# The Foldy–Wouthuysen Hamiltonian in a uniformly rotating frame

## Premises and claim

I set $\hbar=c=1$ in both derivations and use the Dirac representation,

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\\boldsymbol\sigma&0\end{pmatrix},\qquad \boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix},$$

with the Pauli matrices $\boldsymbol\sigma$. Then $\alpha_i\alpha_j+\alpha_j\alpha_i=2\delta_{ij}$, $\alpha_i\beta=-\beta\alpha_i$ and $\beta^2=1$.

The particle has mass $m>0$, and no potential acts on it. The frame turns relative to an inertial frame with constant angular velocity $\boldsymbol\omega$, in the right-handed sense. Positions and spinor components refer to the corotating Cartesian axes, and $t$ is the inertial time. With $\mathbf p=-i\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$, my starting point is $i\partial_t\psi=H\psi$ with

$$H=H_0-\boldsymbol\omega\cdot\mathbf J,\qquad H_0=\boldsymbol\alpha\cdot\mathbf p+\beta m,\qquad \mathbf J=\mathbf L+\tfrac12\boldsymbol\Sigma, \tag{1}$$

acting on square-integrable four-spinors over all space.

The anticommutation rules give $H_0^2=E^2$, where $E=\sqrt{m^2+p^2}$ is the positive root, defined by multiplication in momentum space. Since $E\ge m>0$, the states split into a positive branch with $H_0\psi=E\psi$ and a negative branch with $H_0\psi=-E\psi$.

By the Foldy–Wouthuysen (FW) transformation I mean the unitary map with two properties:

1. It sends the positive branch into the upper two components and the negative branch into the lower two.
2. The two-spinor that survives is the original upper or lower two-spinor, respectively, times a positive function of $p^2$.

Conservation of the norm fixes that function, so the map is unique. I want to show that it turns (1) into

$$H_{\rm FW}=\beta\sqrt{m^2+p^2}-\boldsymbol\omega\cdot\left(\mathbf L+\tfrac12\boldsymbol\Sigma\right), \tag{2}$$

with no expansion in $p/m$ or in $\omega$.

## Route A: operator algebra

My plan is to build the transformation for $H_0$ from rotational scalars and to show that it leaves $\mathbf J$ unchanged.

### A1. The scalars

I start from

$$[L_i,p_j]=i\epsilon_{ijk}p_k,\qquad [\Sigma_i,\alpha_j]=2i\epsilon_{ijk}\alpha_k,$$

with sums over repeated indices. The second relation is the Pauli commutator applied to each off-diagonal block. The orbital and spin parts of $\mathbf J$ then give

$$[L_i,\boldsymbol\alpha\cdot\mathbf p]=i\epsilon_{ijk}\alpha_jp_k=i(\boldsymbol\alpha\times\mathbf p)_i,$$

$$[\tfrac12\Sigma_i,\boldsymbol\alpha\cdot\mathbf p]=i\epsilon_{ijk}\alpha_kp_j=-i(\boldsymbol\alpha\times\mathbf p)_i.$$

The two cancel in the sum. The matrix $\beta$ commutes with $\mathbf L$, which has no spinor structure, and with $\boldsymbol\Sigma$, which is block diagonal. Also $[L_i,p^2]=2i\epsilon_{ijk}p_jp_k=0$. Hence

$$[\mathbf J,\boldsymbol\alpha\cdot\mathbf p]=0,\qquad [\mathbf J,\beta]=0,\qquad [\mathbf J,G(p^2)]=0 \tag{3}$$

for any function $G$ of $p^2$.

### A2. The unitary operator

I define $K=\beta\,\boldsymbol\alpha\cdot\mathbf p$. Because $\beta$ anticommutes with $\boldsymbol\alpha\cdot\mathbf p$, I have $K^\dagger=-K$ and $K^2=-p^2$. My trial operator is

$$U=\frac{E+m+K}{\sqrt{2E(E+m)}}. \tag{4}$$

Its adjoint has $-K$ in place of $K$, and $E$ commutes with $K$. Using $p^2=E^2-m^2$, I find

$$UU^\dagger=U^\dagger U=\frac{(E+m)^2+p^2}{2E(E+m)}=1.$$

### A3. The free part

The operator $K$ anticommutes with both terms of $H_0$: $K\beta=-\boldsymbol\alpha\cdot\mathbf p=-\beta K$, and $K\,\boldsymbol\alpha\cdot\mathbf p=\beta p^2=-\boldsymbol\alpha\cdot\mathbf p\,K$. Moving $H_0$ through $U^\dagger$ therefore reverses the sign of $K$, so that $H_0U^\dagger=UH_0$ and $UH_0U^\dagger=U^2H_0$.

For the square I use $(E+m)^2-p^2=2m(E+m)$:

$$U^2=\frac{(E+m)^2-p^2+2(E+m)K}{2E(E+m)}=\frac{m+K}{E}=\frac{\beta H_0}{E}.$$

It follows that

$$UH_0U^\dagger=\frac{\beta H_0^2}{E}=\beta E. \tag{5}$$

I still have to check the two defining properties. Since $m+K=\beta H_0$, the numerator of (4) is $E+\beta H_0$. On a state $\psi_\pm$ of either branch this gives

$$U\psi_\pm=\sqrt{\frac{2E}{E+m}}\;\frac{1\pm\beta}{2}\,\psi_\pm .$$

The projector $(1\pm\beta)/2$ keeps the upper or the lower two-spinor, and the factor in front is positive. So $U$ is the FW transformation.

### A4. The rotation term

The operator (4) is built from $\beta$, $\boldsymbol\alpha\cdot\mathbf p$ and functions of $p^2$. By (3) it commutes with each component of $\mathbf J$, so $U\mathbf JU^\dagger=\mathbf J$. It contains no $t$, so the transformed state $U\psi$ evolves with $UHU^\dagger$ and no term $i(\partial_tU)U^\dagger$ arises. The components of $\boldsymbol\omega$ are numbers and pass through $U$. With (5),

$$UHU^\dagger=UH_0U^\dagger-\boldsymbol\omega\cdot U\mathbf JU^\dagger=\beta E-\boldsymbol\omega\cdot\mathbf J,$$

which is (2).

## Route B: solving for the modes

Here I use neither the trial operator (4) nor the commutators (3). I solve $H\psi=W\psi$ as a system of differential equations and rebuild the Hamiltonian from its eigenvalues and eigenfunctions.

### B1. Cylindrical waves

I put the $z$ axis along the rotation axis, $\boldsymbol\omega=\omega\hat{\mathbf z}$, and use cylindrical coordinates $(\rho,\varphi,z)$. The scalar functions

$$f_n=\frac{1}{2\pi}\,\mathcal J_n(\kappa\rho)\,e^{in\varphi}e^{ikz}$$

contain the Bessel function $\mathcal J_n$, with integer $n$, $\kappa>0$ and real $k$. By the Fourier theorems in $\varphi$ and $z$ and the Hankel inversion theorem in $\rho$, they form a complete set, orthonormal with the measure $\kappa\,d\kappa\,dk$. Bessel's equation gives $-\nabla^2f_n=(\kappa^2+k^2)f_n$. Within this route $p^2=\kappa^2+k^2$ and $E=\sqrt{m^2+p^2}$ are therefore numbers.

The transverse momentum enters through

$$p_\pm=p_x\pm ip_y=-ie^{\pm i\varphi}\left(\partial_\rho\pm\frac{i}{\rho}\,\partial_\varphi\right).$$

The recurrences $\mathcal J_n'(x)\mp(n/x)\mathcal J_n(x)=\mp\mathcal J_{n\pm1}(x)$ then give

$$p_+f_n=i\kappa f_{n+1},\qquad p_-f_{n+1}=-i\kappa f_n. \tag{6}$$

### B2. Reduction to four amplitudes

In components,

$$\boldsymbol\sigma\cdot\mathbf p=\begin{pmatrix}p_z&p_-\\p_+&-p_z\end{pmatrix}.$$

By (6) it maps a two-spinor $(u_1f_n,\;u_2f_{n+1})^T$ to another of the same form. On the amplitudes $u=(u_1,u_2)^T$ it acts as the Hermitian matrix

$$M=\begin{pmatrix}k&-i\kappa\\i\kappa&-k\end{pmatrix},\qquad M^2=p^2 .$$

I therefore take

$$\psi=(u_1f_n,\;u_2f_{n+1},\;v_1f_n,\;v_2f_{n+1})^T. \tag{7}$$

As $n$, $\kappa$ and $k$ run over their ranges, each of the four components runs through the complete scalar set, so these spinors span the whole space.

The rotation term is $-\omega(-i\partial_\varphi+\Sigma_z/2)$. On the first and third components of (7) the bracket gives $n+\tfrac12$. On the second and fourth it gives $(n+1)-\tfrac12$, the same number, which I call $j=n+\tfrac12$. The differential equations become

$$(W+\omega j-m)\,u=Mv,\qquad (W+\omega j+m)\,v=Mu. \tag{8}$$

### B3. Eigenvalues and eigenvectors

I multiply the first equation of (8) by $W+\omega j+m$ and insert the second, which gives $[(W+\omega j)^2-m^2]\,u=p^2u$. Eliminating $u$ instead gives the same equation for $v$. A nonzero solution thus requires

$$W_\pm=\pm E-\omega j. \tag{9}$$

On these solutions $H_0$ has the value $W+\omega j=\pm E$, so the sign in (9) is the branch label.

For the upper sign, the second equation of (8) gives $v=Mu/(E+m)$, and the first is then satisfied for any $u$. The squared norm of the amplitudes is

$$u^\dagger u+v^\dagger v=\left[1+\frac{p^2}{(E+m)^2}\right]u^\dagger u=\frac{2E}{E+m}\,u^\dagger u .$$

For the lower sign, the first equation gives $u=-Mv/(E+m)$ with $v$ free, and the same norm factor appears. With $C=\sqrt{(E+m)/(2E)}$ and a unit two-component column $\chi$, the normalised solutions are

$$\begin{pmatrix}u\\v\end{pmatrix}_+=C\begin{pmatrix}\chi\\M\chi/(E+m)\end{pmatrix},\qquad \begin{pmatrix}u\\v\end{pmatrix}_-=C\begin{pmatrix}-M\chi/(E+m)\\\chi\end{pmatrix}. \tag{10}$$

The two families are orthogonal because $M$ is Hermitian. Taking $\chi=(1,0)^T$ and $(0,1)^T$ in each gives four orthonormal vectors, which exhaust the four amplitudes in (7).

### B4. Rebuilding the Hamiltonian

I now define a linear map by its action on this eigenbasis:

$$\psi_+\mapsto(\chi_1f_n,\;\chi_2f_{n+1},\;0,\;0)^T,\qquad \psi_-\mapsto(0,\;0,\;\chi_1f_n,\;\chi_2f_{n+1})^T .$$

It takes one complete orthonormal set to another, so it is unitary. It separates the branches, and it multiplies the surviving two-spinor by the positive factor $1/C$. It is therefore the FW transformation.

The transformed Hamiltonian is the operator that has the eigenvalues (9) on these image states. On the same states $\beta$ has the value $\pm1$, the operator $\sqrt{m^2-\nabla^2}$ has the value $E$, and $-i\partial_\varphi+\Sigma_z/2$ has the value $j$. Two self-adjoint operators with the same complete set of eigenfunctions and the same eigenvalues are equal. Hence

$$H_{\rm FW}=\beta\sqrt{m^2-\nabla^2}-\omega\left(-i\partial_\varphi+\tfrac12\Sigma_z\right),$$

which is (2) with the axis along $z$.

To compare the routes, I collect the four vectors (10) as the columns of a matrix $V$. The map of this route acts on the amplitudes as

$$V^\dagger=C\begin{pmatrix}1&M/(E+m)\\-M/(E+m)&1\end{pmatrix}.$$

This is (4) with $\boldsymbol\sigma\cdot\mathbf p$ replaced by $M$. The two routes yield the same transformation as well as the same Hamiltonian.

## The spin term and the Barnett field

### Which spin has no relativistic correction

On the positive branch, (2) contains the spin through $-\boldsymbol\omega\cdot\mathbf S$, where $\mathbf S=\boldsymbol\sigma/2$ acts on the FW two-spinor. The states $(f_n,0)^T$ and $(0,f_n)^T$ share one orbital function and have energies $E-\omega n\mp\omega/2$. Their splitting is $\omega$ at every momentum. The Heisenberg equation

$$\dot{\mathbf S}=i[H_{\rm FW},\mathbf S]=-\boldsymbol\omega\times\mathbf S$$

is likewise free of $p$ and $m$.

This $\mathbf S$ differs from the $\boldsymbol\Sigma/2$ of the original representation. For the positive-branch mode with $\chi=(1,0)^T$, the amplitudes in (10) are $C\,(1,\;0,\;k/(E+m),\;i\kappa/(E+m))$. The last component carries the weight $\kappa^2/[2E(E+m)]$, with reversed spin and one more unit of orbital angular momentum. Averaging with these weights, I get

$$\langle\tfrac12\Sigma_z\rangle=\frac12-\frac{\kappa^2}{2E(E+m)},\qquad \langle L_z\rangle=n+\frac{\kappa^2}{2E(E+m)} .$$

Each part has a relativistic correction, and the corrections cancel in the sum to which $\omega$ couples.

The angular momentum of this mode in the original representation is plotted against $\kappa/m$ for $k=0$, as the spin part $\langle\tfrac12\Sigma_z\rangle$, the orbital part $\langle L_z\rangle-n$ and their sum. As $\kappa$ grows, the spin part falls from $\tfrac12$ towards zero and the orbital part takes up what it loses, the two being equal at $E=2m$. The sum stays at $\tfrac12$, the value of the FW spin $S_z$, at every momentum.

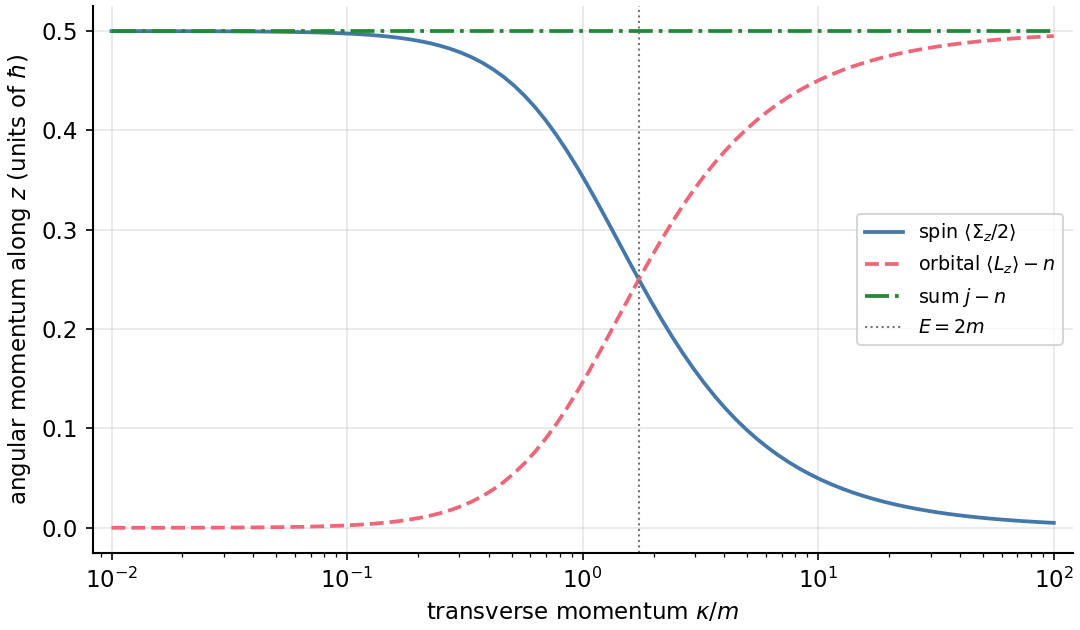

### The equivalent field

I now restore $\hbar$ and $c$ and use SI units, so that $\mathbf S=\hbar\boldsymbol\sigma/2$. I give the electron the charge $-e$, with $e>0$, and at rest the magnetic moment $-ge\,\mathbf S/(2m)$, with $g>0$. Its Zeeman energy in a field $\mathbf B$ is $ge\,\mathbf B\cdot\mathbf S/(2m)$. I define the Barnett field as the field for which this equals $-\boldsymbol\omega\cdot\mathbf S$:

$$\mathbf B_{\rm B}=-\frac{2m}{ge}\,\boldsymbol\omega. \tag{11}$$

For the electron it is antiparallel to $\boldsymbol\omega$, and the spin state of lower energy is parallel to $\boldsymbol\omega$.

A solid or a liquid in rigid rotation has the velocity field $\mathbf v=\boldsymbol\omega\times\mathbf r$ and the vorticity $\boldsymbol\Omega=\nabla\times\mathbf v=2\boldsymbol\omega$. In terms of the vorticity, the spin term is $-\boldsymbol\Omega\cdot\mathbf S/2$ and $\mathbf B_{\rm B}=-m\boldsymbol\Omega/(ge)$.

To see how far the equivalence reaches, I put a Dirac electron into a real uniform field in an inertial frame. With $\mathbf A=\mathbf B\times\mathbf r/2$ and $\boldsymbol\pi=\mathbf p+e\mathbf A$, the Pauli algebra gives

$$(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\pi^2+e\hbar\,\boldsymbol\sigma\cdot\mathbf B,\qquad \pi^2=p^2+e\,\mathbf B\cdot\mathbf L+e^2A^2,$$

where $\pi^2$ stands for $\boldsymbol\pi\cdot\boldsymbol\pi$ and commutes with $\boldsymbol\sigma\cdot\mathbf B$. Squaring the Dirac Hamiltonian shows that the positive energies are the eigenvalues of $\sqrt{E_\pi^2+e\hbar c^2\,\boldsymbol\sigma\cdot\mathbf B}$, with $E_\pi^2=m^2c^4+c^2\pi^2$. To first order in the spin term, at fixed $E_\pi$, the Zeeman energy is $ec^2\,\mathbf B\cdot\mathbf S/E_\pi$.

Two consequences follow. First, the Dirac electron has $g=2$ at rest, and the field that reproduces the rotational splitting of a moving electron exceeds (11) by the factor $E_\pi/mc^2$. Second, matching the nonrelativistic orbital term $e\,\mathbf B\cdot\mathbf L/(2m)$ to $-\boldsymbol\omega\cdot\mathbf L$ requires the field $-2m\boldsymbol\omega/e=g\mathbf B_{\rm B}$. For $g=2$, no single field reproduces both the spin and the orbital coupling.

### A model metal layer on a spinning wafer

I take a wafer of radius $R$ = 150 mm that spins about its normal at $\omega$ = 500 rad/s. I model a metal layer on it as a bulk gas of free electrons with the vacuum mass, an assumed density $n_e$ = 6 × 10²⁸ m⁻³ and an assumed $g$ = 2. I assume zero temperature and equilibrium in the rotating frame, and I count states as in an unbounded gas.

The occupation is then the Fermi function $F(E-\omega J_z)$, where now $E=\sqrt{m^2c^4+c^2p^2}$. Since $E$ and $J_z$ commute, to first order in $\omega$ it equals $F(E)-\omega J_zF'(E)$. In the trace with $\sigma_z$, the terms $F(E)$ and $L_zF'(E)$ drop out because $\sigma_z$ is traceless. What remains is

$$n_\uparrow-n_\downarrow=\frac{\hbar\omega}{2}\,\frac{dn_e}{dE_F}.$$

Here $n_e=p_F^3/(3\pi^2\hbar^3)$ and $E_F=\sqrt{m^2c^4+c^2p_F^2}$, so $dn_e/dE_F=3n_eE_F/(c^2p_F^2)$. The polarisation of the FW spin along $\boldsymbol\omega$ is

$$P=\frac{n_\uparrow-n_\downarrow}{n_e}=\frac{3\hbar\omega E_F}{2c^2p_F^2}.$$

The values for this model are:

| Quantity | Value |
|---|---|
| Rim speed over light speed, $\omega R/c$ | 2.50 × 10⁻⁷ |
| Vorticity $2\omega$ | 1000 s⁻¹ |
| Spin splitting $\hbar\omega$ | 3.29 × 10⁻¹³ eV |
| Barnett field along $\boldsymbol\omega$ | −2.84 × 10⁻⁹ T |
| Kinetic Fermi energy $E_F-mc^2$ | 5.59 eV |
| $E_F/mc^2-1$ | 1.09 × 10⁻⁵ |
| Polarisation $P$ | 4.42 × 10⁻¹⁴ |

The entry $E_F/mc^2-1$ is the fraction by which the matching field at the Fermi surface exceeds (11) in magnitude. The splitting $\hbar\omega$ is the same throughout the Fermi sea.

## What each route assumes

**Both routes** take (1) as a one-particle Hamiltonian with $m>0$, without potentials and without walls. Both label the branches by the sign of $H_0$. The sign of $H$ would not serve, because by (9) a positive-branch state has $W_+<0$ once $\omega j>E$. A point at rest in the frame moves with speed $|\omega|\rho$, so reading (1) in terms of corotating observers requires $|\omega|\rho<c$. Neither derivation of the operator identity uses that inequality.

**Route A** assumes the anticommutation rules of the Dirac matrices, the commutators that make $\mathbf p$ and $\boldsymbol\alpha$ vectors under $\mathbf J$, and the definition of functions of $p^2$. It needs the trial operator (4) in advance, and it needs no coordinates or eigenfunctions. Since $U$ contains neither $\boldsymbol\omega$ nor $t$ and commutes with all three components of $\mathbf J$, the proof also covers (1) with a time-dependent $\boldsymbol\omega(t)$, including a moving axis.

Spatial uniformity enters in step A4, where $\boldsymbol\omega$ passes through $U$. For a function of position, $[\boldsymbol\alpha\cdot\mathbf p,w(\mathbf r)]=-i\boldsymbol\alpha\cdot\nabla w$. That step therefore does not carry over to a flow whose vorticity varies in space, or to an added potential.

**Route B** assumes a fixed axis and a constant $\omega$, so that stationary states exist and separate in cylindrical coordinates. It uses the explicit Dirac matrices, regularity on the axis, and completeness of the Fourier–Bessel set. It needs no trial operator, and it delivers the spectrum and the eigenspinors along with the transformation. Rotational symmetry enters through the single number $j$ shared by the four components of (7).

Route B also relies on the second defining property of the FW map. The two choices of $\chi$ in (10) are degenerate, so any unitary mixing of them would give the same form (2) with a different spin operator. Keeping $\chi$ proportional to the original upper or lower two-spinor selects the spin $\mathbf S$ of Route A.

**The Barnett field** (11) needs one premise beyond either route: the Zeeman energy of an electron at rest, with a given $g$. The coupling $-\boldsymbol\omega\cdot\mathbf S$ itself contains neither the charge nor $g$.